CHF3 abatement: does the water arrive when the fluorine does?

For complete conversion of a fluorocarbon CₐH_bF_c with c ≥ b to HF and CO2, I write

CₐH_bF_c + x H2O + y O2 → a CO2 + c HF.

Hydrogen gives b + 2x = c, and oxygen gives x + 2y = 2a. Hence

x = (c − b)/2, y = a − (c − b)/4.

For CHF3 from dielectric etching, a = 1, b = 1 and c = 3, so x = 1 and y = 1/2:

CHF3 + H2O + ½ O2 → CO2 + 3 HF.

These are minimum demands under two premises: all fluorine leaves as HF, and any hydrogen left over leaves as H2O. Suppose I feed x + h molecules of water. The hydrogen balance requires h ≥ 0, and the surplus h leaves as water again. It takes its own oxygen with it, so the O2 demand stays at y.

I also check the sign of y. In a connected neutral molecule with tetravalent carbon and monovalent H and F, b + c ≤ 2a + 2. Since c − b ≤ b + c, it follows that y ≥ (a − 1)/2 ≥ 0. Such a molecule therefore never releases O2 in this reaction.

1. The assumption I want to drop

The numbers x and y are demands per molecule. To set a flow controller I multiply them by the mean molar flow n̄ of the fluorocarbon:

mean water feed = x n̄, mean oxygen feed = y n̄.

This step assumes that reagents and fluorocarbon arrive in a constant ratio. The balance over a long time adds up all hydrogen and all fluorine, whenever they came in. It lets water that arrived during a lull serve fluorine that arrives during a surge.

I now forbid that. I call the gas that enters the plasma zone together a slice, and I use these premises:

- a slice exchanges no matter with its neighbours;
- a slice that holds enough water and oxygen converts completely;
- nitrogen is inert, and hydrogen not used for HF leaves as H2O when conversion is complete.

The element balances then hold slice by slice. With fluorocarbon flow n(t) and water feed W, a slice carries hydrogen at the rate b n + 2W and fluorine at the rate c n. Each HF needs one hydrogen atom, so the fluorine that can't leave as HF flows at a rate of at least

u(t) = max[0, (c − b) n(t) − 2W].

The maximum is where the long-time balance fails: a surplus in one slice doesn't cancel a deficit in another.

2. First correction

I write n(t) = n̄[1 + δ(t)], where δ has zero mean, and keep the nominal water feed W = x n̄. Then

u(t) = (c − b) n̄ max[0, δ(t)].

Because δ averages to zero, its positive and negative parts have equal areas, and the mean of max(0, δ) is half the mean of |δ|. The mean fluorine deficit is

ū = (c − b) n̄ ⟨|δ|⟩/2.

The correction is of first order in the ripple. An average of δ itself would have given zero. The Cauchy–Schwarz inequality also gives ⟨|δ|⟩ ≤ σ, where σ is the root-mean-square ripple, so ū ≤ (c − b) n̄ σ/2 for any waveform.

For a sine, δ = ε sin ωt with 0 < ε < 1, the mean of |δ| is 2ε/π. Thus

ū = (c − b) n̄ ε/π.

Divided by the total fluorine flow c n̄, the fraction that misses HF is at least

f_min = [(c − b)/c] ε/π, which for CHF3 is 2ε/(3π).

This bound is reached for CHF3 if the part d = n − W that finds no water reacts as

CHF3 + ½ O2 → COF2 + HF.

Two of its three fluorine atoms are then left in COF2. The oxygen use of a surge slice is n/2, so this route needs an oxygen feed of ½ n̄(1 + ε) to cover the crest.

If oxygen is also held at its nominal mean, ½ n̄, another outcome allowed by the balances is that the part d leaves as intact CHF3. All three fluorine atoms of each such molecule are lost to HF, and the fraction becomes

f_intact = ε/π.

So the hydrogen balance fixes the floor, and the form of the leftover decides how far above it I am.

3. What the minimum demand becomes

Complete conversion in every slice requires W ≥ x n(t) at all times. The oxygen balance in a slice with surplus water is

W + 2Q ≥ 2a n + (W − x n),

where Q is the O2 feed and the last bracket is the oxygen that leaves in unused water. W cancels, and Q ≥ y n(t) remains. For constant feeds the crest of the sine decides:

W_min = x n̄(1 + ε), Q_min = y n̄(1 + ε).

The first correction to both demands is therefore the relative ripple amplitude ε itself.

Between the nominal feed and this one there is a trade. I set W = x n̄(1 + s) with 0 ≤ s ≤ ε. A deficit occurs while sin ωt > s/ε, and integration over that part of the cycle gives

G(s) = ⟨max(0, ε sin ωt − s)⟩ = (1/π)[√(ε² − s²) − s arccos(s/ε)].

For CHF3 the floor is f_min = 2G/3. If oxygen is raised by the same factor 1 + s and the leftover stays intact, f_intact = G.

The slope of G at s = 0 is −1/2, since at the nominal feed half of the cycle is short of water. Near s = ε I put s = ε cos φ, so that

G = (ε/π)(sin φ − φ cos φ) ≈ εφ³/(3π) for small φ.

With φ² ≈ 2(ε − s)/ε, the deficit vanishes as (ε − s)^(3/2). The slope goes to zero there: the last part of the excess water removes little fluorine per molecule added.

4. Size for CHF3 from dielectric etching

I take a model exhaust with a mean CHF3 flow of 2 cm³/s, counted at 273.15 K and 1 atm as an ideal gas. That is n̄ = 8.92 × 10⁻⁵ mol/s. The ripple is an assumed sine with ε = 20 % and an assumed period of 20 s. The results below belong to this model.

The nominal water feed is 1.61 mg/s. Complete conversion at the crest needs 1.93 mg/s, an addition of 0.321 mg/s. The O2 feed rises from 4.46 × 10⁻⁵ mol/s to 5.35 × 10⁻⁵ mol/s.

If I stay at the nominal water feed, at least 1.14 × 10⁻⁵ mol/s of fluorine atoms miss HF on average. The two cases of section 2, and their decline with excess water, are:

Excess s (%) | F left as COF2 (% of all F) | F left as CHF3 (% of all F)
0 | 4.24 | 6.37
10 | 1.45 | 2.18
15.6 | 0.424 | 0.637
20 | 0 | 0

The third row is the excess that cuts the deficit to 10 % of its value at s = 0. I found it from sin φ − φ cos φ = 0.10 and s = ε cos φ.

The trade between the nominal feed and the crest feed from section 3 is plotted here for CHF3, with the ripple held at ε = 20 %. Both curves fall steeply at first and flatten as s approaches ε. To the right of the marked excess, s = 15.6 %, the remaining water removes only the last tenth of the deficit.

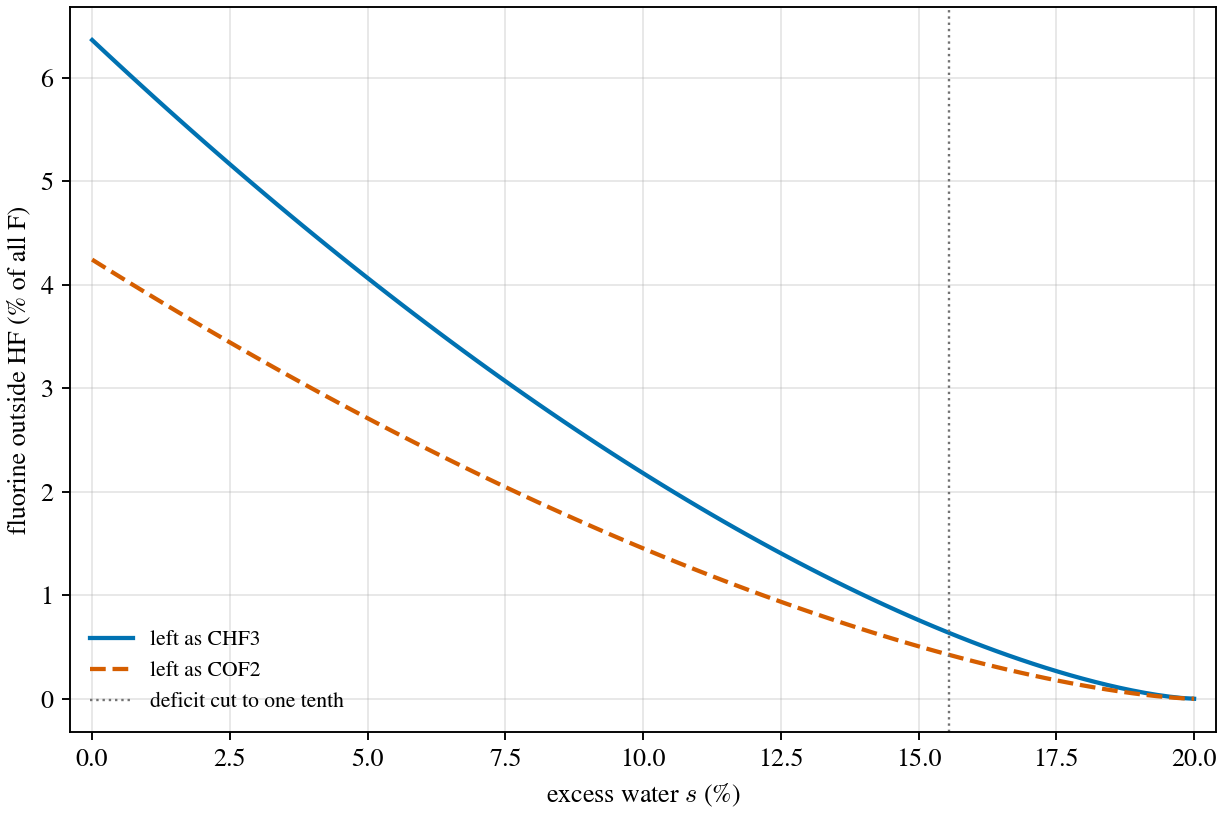

So a feed that satisfies the long-time balance exactly still leaves 4.24 % of the fluorine outside HF in the more favourable case. The same mean amount of water that is missing in the surges, 6.37 % of the nominal feed, passes through unused in the lulls.

5. Two ways to restore the assumption

5a. Mix the slices before the plasma.

I put a well-stirred volume V upstream of the water inlet and hold the total volume flow F through it constant by adjusting nitrogen. Temperature and pressure are constant too. With τ = V/F, the CHF3 balance is

τ dn/dt + n = n_in(t).

For n_in = n̄(1 + ε sin ωt) the periodic solution is

n = n̄[1 + ε (sin ωt − ωτ cos ωt)/(1 + ω²τ²)],

and its relative amplitude is

ε′ = ε/√(1 + ω²τ²).

All results above hold with ε′ in place of ε. The nominal demand is recovered as ωτ → ∞, which states the original assumption in terms of a time: the mixing time must be long compared with 1/ω.

For an assumed volume of 5000 cm³ and an assumed flow of 500 cm³/s, τ is 10 s. The ripple falls to 6.07 %, and the COF2 floor at nominal feed falls to 1.29 %. To bring the ripple down to 1 % I need

V = (F/ω) √[(ε/ε′)² − 1] = 3.18 × 10⁴ cm³.

5b. Let the reagents follow the CHF3.

If W(t) = x n(t) and Q(t) = y n(t), every slice is served, and the mean demands return to x n̄ and y n̄. A varying flow by itself thus costs no extra reagent; a varying ratio does.

Suppose the feeds follow with a delay ℓ, without the mixing volume. The mismatch between CHF3 and water, relative to the mean, is

ε sin ωt − ε sin ω(t − ℓ) = 2ε sin(ωℓ/2) cos(ωt − ωℓ/2).

It is again sinusoidal, with amplitude ε_ℓ = 2ε |sin(ωℓ/2)|. The mean deficit follows from section 2 with ε_ℓ in place of ε. For ωℓ ≪ 1 the amplitude is εωℓ, first order in the delay.

An assumed delay of 1 s gives ε_ℓ = 6.26 % and a COF2 floor of 1.33 %.

6. What I keep

The values x = 1 and y = 1/2 for CHF3 stand as demands per molecule. As constant feeds they become 1 + ε and (1 + ε)/2 per mean CHF3 molecule when the flow has a sinusoidal ripple ε and the slices don't mix. In the model exhaust, this means 1.20 H2O and 0.600 O2. At the nominal water feed, the fluorine fraction outside HF is at least 2ε/(3π).